# Energy decomposition of H···H⁺ and the basis dependence of charge transfer

**Conventions.** Problems 1 to 5 use atomic units. Nuclei A and B are fixed at distance $R$, and the one electron belongs to A when the fragments are apart. The Hamiltonian includes the nuclear repulsion:

$$H=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}+\frac1R .$$

The orbitals are $a=e^{-r_A}/\sqrt\pi$ and $b=e^{-r_B}/\sqrt\pi$. With $H_0=-\tfrac12\nabla^2-1/r_A$, the function $a$ is the ground state of the isolated atom, with $H_0a=-\tfrac12a$. Let $E[\mathcal A]$ be the lowest energy of $H$ in the span of a basis $\mathcal A$ on A, which contains $a$, and $E[\mathcal A\cup\mathcal B]$ the lowest energy after the functions $\mathcal B$ on B are added. The terms are

- frozen: $E_{\rm frz}=\langle a|H|a\rangle+\tfrac12$
- polarisation: $E_{\rm pol}=E[\mathcal A]-\langle a|H|a\rangle$
- charge transfer: $E_{\rm CT}=E[\mathcal A\cup\mathcal B]-E[\mathcal A]$

Their sum is the interaction energy $E[\mathcal A\cup\mathcal B]+\tfrac12$. Matrix elements of the shifted operator $H+\tfrac12$ are written $h_{ij}$.

## Problem 1. Frozen energy and two-centre integrals

Find $E_{\rm frz}$, $S=\langle a|b\rangle$ and $K=\langle a|1/r_A|b\rangle$.

**Solution.** The density $a^2$ is spherical about A, so its potential at B follows from the shell theorem:

$$\Big\langle a\Big|\frac1{r_B}\Big|a\Big\rangle=\frac1R\int_0^R4r^2e^{-2r}dr+\int_R^\infty4re^{-2r}dr=\frac1R-e^{-2R}\Big(1+\frac1R\Big).$$

Since $(H_0+\tfrac12)a=0$, what remains is $1/R$ minus this integral:

$$\boxed{E_{\rm frz}=h_{aa}=e^{-2R}\Big(1+\frac1R\Big)}$$

For the other two integrals use $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$, with volume element $\tfrac{R^3}{8}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$. Then $ab=e^{-R\xi}/\pi$ and

$$S=\frac{R^3}4\int_1^\infty\! e^{-R\xi}\int_{-1}^1(\xi^2-\eta^2)\,d\eta\,d\xi=e^{-R}\Big(1+R+\frac{R^2}3\Big).$$

With $1/r_A=2/[R(\xi+\eta)]$,

$$K=\frac{R^2}2\int_1^\infty\! e^{-R\xi}\int_{-1}^1(\xi-\eta)\,d\eta\,d\xi=e^{-R}(1+R).$$

## Problem 2. The minimal basis

Take $\mathcal A=\{a\}$ and $\mathcal B=\{b\}$. Find $E_{\rm pol}$ and $E_{\rm CT}$, and the form of $E_{\rm CT}$ at large $R$.

**Solution.** The span of $\{a\}$ holds one state, so $E[\mathcal A]=\langle a|H|a\rangle$ and $E_{\rm pol}=0$.

By symmetry $H_{AA}=H_{BB}$, and the two-function problem has the roots $E_\pm=(H_{AA}\pm H_{AB})/(1\pm S)$. Subtracting $H_{AA}$ gives

$$E_+-H_{AA}=\frac{\beta}{1+S},\qquad E_--H_{AA}=-\frac{\beta}{1-S},\qquad \beta=H_{AB}-SH_{AA}.$$

The equation $(-\tfrac12\nabla^2-1/r_B)b=-\tfrac12b$ gives $h_{ab}=S/R-K$. The energy shift cancels in $\beta$, so

$$\beta=h_{ab}-Sh_{aa}=e^{-R}\Big(\frac1R-\frac{2R}3\Big)-S\,e^{-2R}\Big(1+\frac1R\Big).$$

For $R>\sqrt{3/2}$ both parts are negative. Then $E_+$ is the lower root and

$$\boxed{E_{\rm CT}=\frac{H_{AB}-SH_{AA}}{1+S}\;\longrightarrow\;-\frac23Re^{-R}\quad(R\to\infty)}$$

Two consequences follow.

- The coefficients of $a$ and $b$ are both $1/\sqrt{2(1+S)}$. The Mulliken population of $b$ is therefore $(1+S)/[2(1+S)]=\tfrac12$ at every such $R$, while the energy $E_{\rm CT}$ decays exponentially.
- Because $a$ is the ground state of $H_0$, adding $b$ without the charge of B cannot lower the energy of the isolated atom. This $E_{\rm CT}$ contains no basis-set superposition error.

## Problem 3. One polarisation function on A

Let $z$ be measured from A towards B. Add to $a$ a p-type function $\chi$ on A that has its axis along $z$ and decays exponentially. Find the leading term of $E_{\rm pol}$ at large $R$ and the $\chi$ that makes it lowest.

**Solution.** Put $\mu=\langle a|z|\chi\rangle$, $\Delta=\langle\chi|H_0+\tfrac12|\chi\rangle$ and $n=\langle\chi|\chi\rangle$. The product $a\chi$ is a pure dipole density, so $h_{a\chi}=-\mu/R^2$ up to exponentially small terms. In $h_{\chi\chi}$ the monopole part of $-1/r_B$ cancels against $1/R$, which leaves $h_{\chi\chi}=\Delta+O(R^{-3})$. The lowest root $\lambda$ of the secular equation obeys

$$\lambda-h_{aa}=-\frac{h_{a\chi}^2}{h_{\chi\chi}-n\lambda}.$$

The left side is $E_{\rm pol}$, and $\lambda\to0$ as $R\to\infty$. Hence

$$R^4E_{\rm pol}\to-\frac{\mu^2}{\Delta}.$$

*First choice:* $\chi=za$. Here $\mu=\langle z^2\rangle=1$. Also $(H_0+\tfrac12)za=(z/r)a$, so $\Delta=\langle r\rangle/3=\tfrac12$. The result is $E_{\rm pol}\to-2/R^4$.

*Best choice:* take

$$g=z\Big(1+\frac r2\Big)a,\qquad r=r_A .$$

For a product $fa$ one has $(H_0+\tfrac12)fa=a\,(-\tfrac12\nabla^2f+\partial f/\partial r)$. With $f=(r+r^2/2)\cos\theta$ the bracket is $-\cos\theta+(1+r)\cos\theta=z$, so $(H_0+\tfrac12)g=za$. Therefore $\Delta=\mu$, and

$$\mu=\langle z^2\rangle+\tfrac12\langle z^2r\rangle=1+\tfrac54=\tfrac94,\qquad \boxed{E_{\rm pol}\to-\frac{9}{4R^4}}$$

No p-type $\chi$ gives a lower coefficient. Since $\mu=\langle g|H_0+\tfrac12|\chi\rangle$ and $H_0+\tfrac12$ is non-negative, the Cauchy–Schwarz inequality gives $\mu^2\le\tfrac94\Delta$.

The ratio of the leading terms, $\tfrac23Re^{-R}$ to $9/(4R^4)$, tends to zero. At large $R$ polarisation outweighs the minimal-basis charge transfer.

## Problem 4. Both terms at finite distance

Set up the matrices for $\mathcal A=\{a,g\}$ and $\mathcal B=\{b\}$ at finite $R$.

**Solution.** Expand $1/r_B$ about A in Legendre polynomials, with $r_<$ and $r_>$ the smaller and larger of $r$ and $R$. Using $\cos^2\theta=\tfrac13+\tfrac23P_2$,

$$v=\Big\langle a\Big|\frac1{r_B}\Big|g\Big\rangle=\frac43\int_0^\infty r^3\Big(1+\frac r2\Big)e^{-2r}\frac{r_<}{r_>^2}\,dr=\frac9{4R^2}-e^{-2R}\Big(\frac{R^2}2+\frac{5R}2+\frac92+\frac9{2R}+\frac9{4R^2}\Big),$$

$$w=\Big\langle g\Big|\frac1{r_B}\Big|g\Big\rangle=\int_0^\infty r^4\Big(1+\frac r2\Big)^2e^{-2r}\Big[\frac4{3r_>}+\frac{8r_<^2}{15r_>^3}\Big]dr$$

$$=\frac{43}{8R}+\frac{24}{R^3}-e^{-2R}\Big(\frac{R^4}4+\frac{9R^3}4+9R^2+\frac{45R}2+\frac{325}8+\frac{427}{8R}+\frac{48}{R^2}+\frac{24}{R^3}\Big).$$

With $\langle g|g\rangle=\tfrac{43}8$ and $\langle a|g\rangle=0$ this gives

$$h_{ag}=-v,\qquad h_{gg}=\frac94+\frac{43}{8R}-w.$$

The overlap with $b$ follows from the coordinates of Problem 1, where $z=\tfrac R2(1+\xi\eta)$ and $r=\tfrac R2(\xi+\eta)$:

$$\langle g|b\rangle=e^{-R}\Big(R+R^2+\frac{23}{60}R^3+\frac{R^4}{20}\Big),$$

$$\Big\langle g\Big|\frac1{r_A}\Big|b\Big\rangle=e^{-R}\Big(\frac{7R}{12}+\frac{7R^2}{12}+\frac{R^3}{12}\Big),$$

$$h_{gb}=\frac{\langle g|b\rangle}R-\Big\langle g\Big|\frac1{r_A}\Big|b\Big\rangle .$$

Let $\lambda_2$ be the lowest generalised eigenvalue in $\{a,g\}$ and $\lambda_3$ that in $\{a,g,b\}$. Then

$$E_{\rm pol}=\lambda_2-h_{aa},\qquad E_{\rm CT}=\lambda_3-\lambda_2 .$$

## Problem 5. A complete one-centre basis

Let $\mathcal A_1\subset\mathcal A_2\subset\dots$ be bases on A whose union is complete for square-integrable functions with square-integrable gradient, in the norm that includes the gradient. Show that $E_{\rm CT}\to0$ at fixed $R$, and find what becomes of the energy that the minimal basis called charge transfer.

**Solution.** Let $E_0$ be the ground-state energy of $H$. The variational principle gives

$$E_0\le E[\mathcal A_n\cup\mathcal B]\le E[\mathcal A_n].$$

The energy is continuous in the stated norm, so completeness gives $E[\mathcal A_n]\to E_0$. Therefore

$$-(E[\mathcal A_n]-E_0)\le E_{\rm CT}\le0\quad\Longrightarrow\quad\boxed{E_{\rm CT}\to0}$$

The functions on A then describe the region around B as well, and $b$ adds nothing. The polarisation term tends to $E_0-\langle a|H|a\rangle$. As $E_0$ lies at or below the energy in any finite basis,

$$E_{\rm pol}^{\rm complete}\le\lambda_3-h_{aa},\qquad E_{\rm pol}^{\rm complete}\le E_{\rm CT}^{\rm minimal}.$$

The whole minimal-basis charge-transfer energy is thus counted as polarisation.

The electron has still moved. The ground state of $H$ is non-degenerate and so symmetric under exchange of A and B, which puts half of its density on B's side of the midplane. A vanishing $E_{\rm CT}$ states that the basis on B is redundant, and gives no measure of the charge near B.

## Problem 6. A neutral and an ionised donor in a doped semiconductor

A model semiconductor has one isotropic band minimum with assumed effective mass $m^*=$ 0.2 $m_e$ and assumed relative permittivity $\varepsilon=$ 12. Two identical, singly charged donors at distance $D=$ 16 nm share one electron. All Coulomb terms are screened by $\varepsilon$, and the envelope function obeys the effective-mass equation. Decompose the interaction energy in the three bases.

**Solution.** Measure lengths in $a^*$ and energies in $E^*$:

$$a^*=\frac{\varepsilon\,m_e}{m^*}a_0,\qquad E^*=\frac{m^*}{m_e\,\varepsilon^2}E_h .$$

Then $\hbar^2/(m^*a^{*2})=e^2/(4\pi\varepsilon_0\varepsilon a^*)=E^*$, and the Hamiltonian becomes $E^*$ times the $H$ of the conventions. Every result above holds with $R=D/a^*$. The values are

- $a^*=$ 3.18 nm
- $E^*=$ 37.8 meV
- $R=$ 5.04

This $R$ exceeds $\sqrt{3/2}$, as Problem 2 requires. The terms, in meV, are:

| Functions on the neutral donor | Functions on the ionised donor | $E_{\rm frz}$ | $E_{\rm pol}$ | $E_{\rm CT}$ | Sum |
|---|---|---|---|---|---|
| $a$ | $b$ | 0.00190 | 0 | −0.708 | −0.706 |
| $a,g$ | $b$ | 0.00190 | −0.136 | −0.672 | −0.806 |
| complete | $b$ | 0.00190 | ≤ −0.808 | 0 | ≤ −0.806 |

The first row uses Problems 1 and 2, the second the matrices of Problem 4, and the third the bounds of Problem 5. The frozen term is the same in all rows. With $\{a,g\}$ charge transfer is still the larger attractive term, and in the complete basis the attraction is polarisation alone.

The leading terms of Problems 2 and 3 are equal in size when

$$R^5e^{-R}=\frac{27}8 .$$

The left side falls for $R>5$, and its root there is $R=$ 10.6, or $D=$ 33.6 nm. Beyond this distance the leading polarisation term is the larger of the two. The donors of this problem lie closer together than that.

The donor distance $D$ is varied in the figure at fixed $m^*=$ 0.2 $m_e$ and $\varepsilon=$ 12, and the magnitudes of the attractive terms are plotted for the minimal basis and for $\{a,g\}$ with $b$. Charge transfer dominates at short distance but falls off faster than polarisation. With $\{a,g\}$ the two terms cross slightly before the marked distance of 33.6 nm, where the leading terms are equal, and beyond it this charge transfer drops clearly below its minimal-basis value.

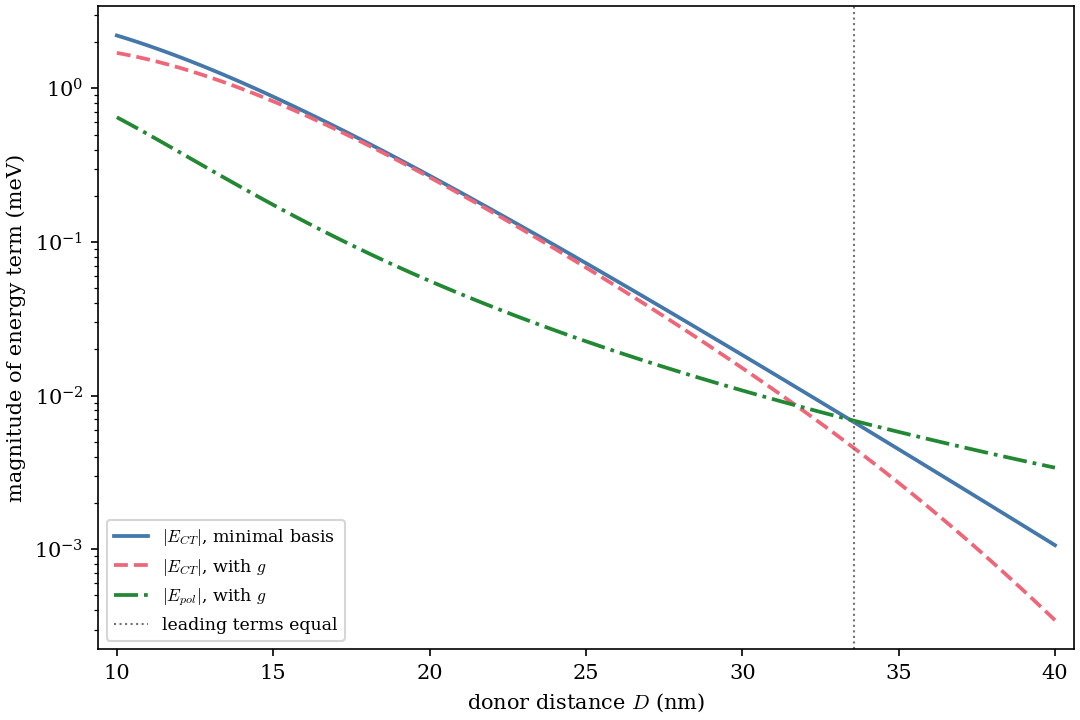

